# Barrier height and tunnelling mass of an SiO2 barrier from conductance data with and without oxygen ions

## Question

My memory cell is a bilayer: a conducting oxide that stores oxygen ions, and an SiO2 tunnel barrier between that oxide and a metal. Programming moves ions into the barrier, where they form a uniform sheet at mid-thickness. Both neighbours of the barrier can be treated as metallic.

I want the barrier height $\phi$ and the effective mass $m$ of the tunnelling electrons. The numbers below were made for this exercise and are rounded as data are.

**Series A.** Zero-bias conductance $G$ of five ion-free cells of equal area:

| Barrier thickness (nm) | $G$ (nA/V) |
|---|---|
| 1.6 | 2930 |
| 1.8 | 214 |
| 2.0 | 21 |
| 2.2 | 1.85 |
| 2.4 | 0.138 |

The standard error of each $\ln G$ is 0.10, with the scatter in thickness and the rounding included.

**Series B.** One cell with a barrier of 2.0 nm. The sheet carries the charge $-S$ per area, and $r$ is the conductance with the sheet divided by the conductance without it:

| $S$ (C/m²) | $r$ |
|---|---|
| 0.005 | 0.876 |
| 0.010 | 0.752 |
| 0.015 | 0.669 |
| 0.020 | 0.580 |

The standard error of each $\ln r$ is 0.01, rounding included. Each ratio has its own ion-free reference reading, so the four errors are independent. At a charge of $-2q$ per ion, the largest $S$ corresponds to 6.2 × 10¹² ions per cm².

For the relative permittivity of the barrier I use an assumed value of 4. Can $\phi$ and $m$ be separated, and how do the errors carry through?

## Answer

Yes. Series A fixes the product $m\phi$ and series B fixes the ratio $m/\phi$. Together they give both parameters.

### The model

Let $z$ run from 0 to $d$ across the barrier, and let $q>0$ be the elementary charge. The premises are:

- Without ions, the barrier is rectangular, with its top at $\phi$ above the Fermi energy.
- Both metallic layers are ideal conductors at the same potential, and image forces are left out.
- Current is carried at the Fermi energy and at normal incidence, with the WKB transmission
$$G=G_c\exp\left[-\frac{2}{\hbar}\int_0^d\sqrt{2m(\phi+u(z))}\,dz\right].$$
- The prefactor $G_c$ depends neither on $d$ nor on $S$.

Here $u(z)$ is the electron energy added by the ion sheet.

### What the sheet does to the barrier

Put the sheet at depth $x$. With $\varepsilon$ the permittivity of the barrier, Poisson's equation for the potential $V$ is $\varepsilon V''=S\,\delta(z-x)$, with $V(0)=V(d)=0$. Since $u=-qV$, the slope of $u$ drops by $qS/\varepsilon$ at the sheet, and

$$u(z)=\frac{qS}{\varepsilon d}\begin{cases} z(d-x), & z\le x\\ x(d-z), & z\ge x.\end{cases}$$

This is a triangle with peak

$$U=\frac{qS\,x(d-x)}{\varepsilon d}$$

and area

$$\int_0^d u\,dz=\frac{Ud}{2}=\frac{qS\,x(d-x)}{2\varepsilon}.$$

To first order in $u$, $\sqrt{\phi+u}=\sqrt\phi+u/(2\sqrt\phi)$. The change of the exponent is therefore

$$\Delta\ln G=-\frac{1}{\hbar}\sqrt{\frac{2m}{\phi}}\int_0^d u\,dz=-\frac{qS}{2\hbar\varepsilon}\sqrt{\frac{2m}{\phi}}\;x(d-x).$$

Negative ions raise the barrier and lower the conductance. At mid-thickness, $x(d-x)=d^2/4$.

### Two slopes, two unknowns

Define

$$\kappa=\frac{\sqrt{2m\phi}}{\hbar},\qquad \beta=\frac1\hbar\sqrt{\frac{2m}{\phi}}.$$

Series A obeys $\ln G=\ln G_c-2\kappa d$. Series B obeys, to first order, $-\ln r=bS$ with $b=q\beta d^2/(8\varepsilon)$. Dividing and multiplying the two definitions gives

$$\phi=\frac{\kappa}{\beta},\qquad m=\frac{\hbar^2\kappa\beta}{2}.$$

**Slope of series A.** The thicknesses are equally spaced by $h=$ 0.2 nm. Number the conductances $G_1$ to $G_5$ from thin to thick. The least-squares line has slope $-2\kappa$, with

$$\kappa=\frac{2\ln(G_1/G_5)+\ln(G_2/G_4)}{20h}.$$

The data give $\kappa=$ 6.17 nm⁻¹.

**Slope of series B.** The charges are $S_j=jS_1$ with $j=1,\dots,4$. The least-squares line through the origin has

$$b=\frac{\sum_j S_j(-\ln r_j)}{\sum_j S_j^2}=-\frac{\sum_j j\ln r_j}{30\,S_1}.$$

The data give $b=$ 27.2 m²/C. With $d=$ 2.0 nm in $\beta=8\varepsilon b/(qd^2)$, this is $\beta=$ 1.93 (eV nm)⁻¹.

The first-order barrier height is then $\phi_1=\kappa/\beta=$ 3.20 eV.

### Correction for the finite charge

The largest sheet charge raises the barrier by $U=$ 0.282 eV at its peak, so the next term of the expansion deserves a calculation.

On each side of the sheet $u$ is linear in $z$. Hence $u/U$ takes all values from 0 to 1 with equal weight, and

$$-\ln r=2\kappa d\left[\int_0^1\sqrt{1+\frac{Ut}{\phi}}\,dt-1\right]=\frac{\kappa dU}{2\phi}\left(1-\frac{U}{6\phi}+\dots\right).$$

At mid-thickness $U=qSd/(4\varepsilon)$. The fitted $b$ is thus smaller than the true initial slope $b_0$:

$$b=b_0\left(1-\frac{qd}{24\varepsilon\phi}\,\frac{\sum_j S_j^3}{\sum_j S_j^2}\right)=b_0\left(1-\frac{c}{\phi}\right),\qquad c=\frac{5qS_1d}{36\,\varepsilon}.$$

The last step uses $\sum_j j^3/\sum_j j^2=100/30$. A slope that is too small gives a barrier that is too high. To first order in $c$,

$$\phi=\phi_1-c,\qquad m=\frac{\hbar^2\kappa^2}{2\phi}.$$

Here $c=$ 0.039 eV, which gives $\phi=$ 3.16 eV and $m=$ 0.459 $m_e$, where $m_e$ is the free-electron mass.

The mass that series A requires at each barrier height is compared in the figure with the mass that series B requires. For series A this is $\hbar^2\kappa^2/(2\phi)$; for series B it is $\hbar^2\beta^2\phi/2$ with $\beta$ divided by $1-c/\phi$ to correct for the finite charge, at $d=$ 2.0 nm and a relative permittivity of 4. One curve falls and the other rises, so they cross only once, at $\phi\approx$ 3.16 eV, and the two series together fix both parameters.

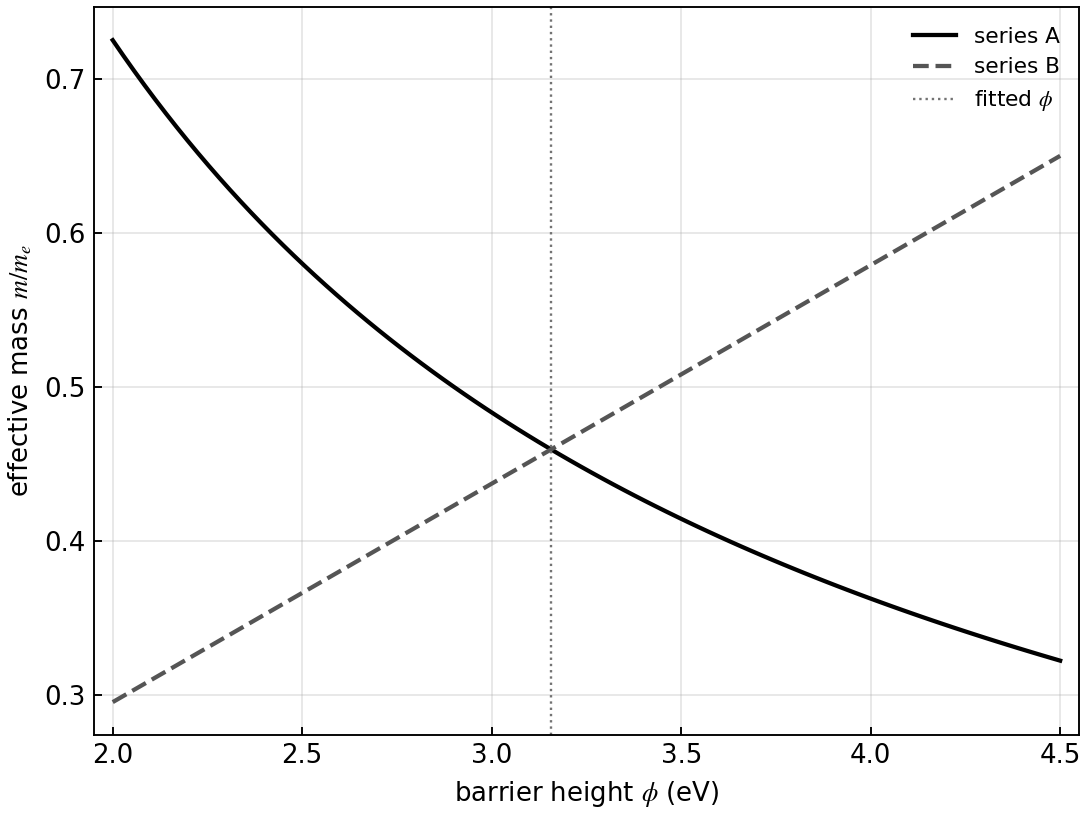

As a check, the integral can be kept in full:

$$\int_0^1\sqrt{1+\frac{Ut}{\phi}}\,dt=\frac{2\phi}{3U}\left[\left(1+\frac U\phi\right)^{3/2}-1\right].$$

Keep $\kappa$ from series A and require this expression to reproduce the fitted $b$. The numerical root is $\phi=$ 3.16 eV.

### Do the data fit the model?

Let $\chi^2$ be the sum of squared residuals, each divided by its standard error. For a correct linear model its expected value is the number of data minus the number of fitted parameters, which is 3 in both series.

- Series A, two fitted parameters: $\chi^2=$ 2.3.
- Series B, one fitted parameter, evaluated with the full integral at the root above: $\chi^2=$ 2.0.

Both values are below 3, so the residuals give no reason to enlarge the stated errors.

### How the random errors carry through

For independent errors $\sigma_A$ in $\ln G$ and $\sigma_B$ in $\ln r$, the two slope formulas give

$$\sigma_\kappa=\frac{\sigma_A}{2\sqrt{10}\,h},\qquad \sigma_b=\frac{\sigma_B}{\sqrt{30}\,S_1}.$$

The relative errors are $e_\kappa=\sigma_\kappa/\kappa=$ 1.3 % and $e_b=\sigma_b/b=$ 1.3 %.

The correction $c$ contains no fitted quantity. With $\rho=\phi_1/\phi$, small deviations obey

$$\frac{\delta\phi}{\phi}=\rho\left(\frac{\delta\kappa}{\kappa}-\frac{\delta b}{b}\right),\qquad \frac{\delta m}{m}=(2-\rho)\frac{\delta\kappa}{\kappa}+\rho\,\frac{\delta b}{b}.$$

The second relation follows from $m\propto\kappa^2/\phi$. The two series are independent, so

$$\sigma_\phi=\phi_1\sqrt{e_\kappa^2+e_b^2},\qquad \frac{\sigma_m}{m}=\sqrt{(2-\rho)^2e_\kappa^2+\rho^2e_b^2}.$$

The numbers are $\sigma_\phi=$ 0.059 eV and $\sigma_m=$ 0.0085 $m_e$. The correction $c$ is smaller than $\sigma_\phi$, but it has a fixed sign and does not average out when readings are repeated.

The errors of $\phi$ and $m$ share their sources. The covariance of the relative errors is $\rho(2-\rho)e_\kappa^2-\rho^2e_b^2$, and the correlation coefficient is −0.057. An error in $\kappa$ moves both parameters the same way, while an error in $b$ moves them in opposite ways.

### How calibration errors carry through

These errors are common to all readings, so more readings do not reduce them. In each case below, $\kappa$ and $b$ are held at their fitted values.

**Permittivity.** Both $\phi_1$ and $c$ are proportional to $1/\varepsilon$. Hence $\phi\propto1/\varepsilon$ and $m\propto\varepsilon$. With an assumed relative permittivity of 4.2 instead of 4, the same data give $\phi=$ 3.01 eV.

**Thickness.** An offset $\delta$ common to all thicknesses leaves the slope $\kappa$ unchanged. It does change $d$ in series B, where $\phi_1\propto d^2$ and $c\propto d$:

$$\phi(\delta)=\phi_1\left(1+\frac{\delta}{d}\right)^2-c\left(1+\frac{\delta}{d}\right).$$

For an assumed offset of 0.05 nm this gives 3.32 eV. The shift exceeds the random error $\sigma_\phi$.

**Depth of the ions.** If the sheet lies a distance $\delta_x$ from the middle, then $x(d-x)=d^2/4-\delta_x^2$. Both $\phi_1$ and $c$ are proportional to $x(d-x)$, so $\phi$ is multiplied by $1-4\delta_x^2/d^2$. An assumed displacement of 0.1 nm lowers $\phi$ by 0.032 eV, which is less than $\sigma_\phi$. Mid-thickness is the maximum of $x(d-x)$, and this is why the displacement enters quadratically.

### Result

For the model barrier with the assumed relative permittivity of 4:

| Parameter | Value | Random standard error |
|---|---|---|
| $\phi$ | 3.16 eV | 0.06 eV |
| $m/m_e$ | 0.459 | 0.009 |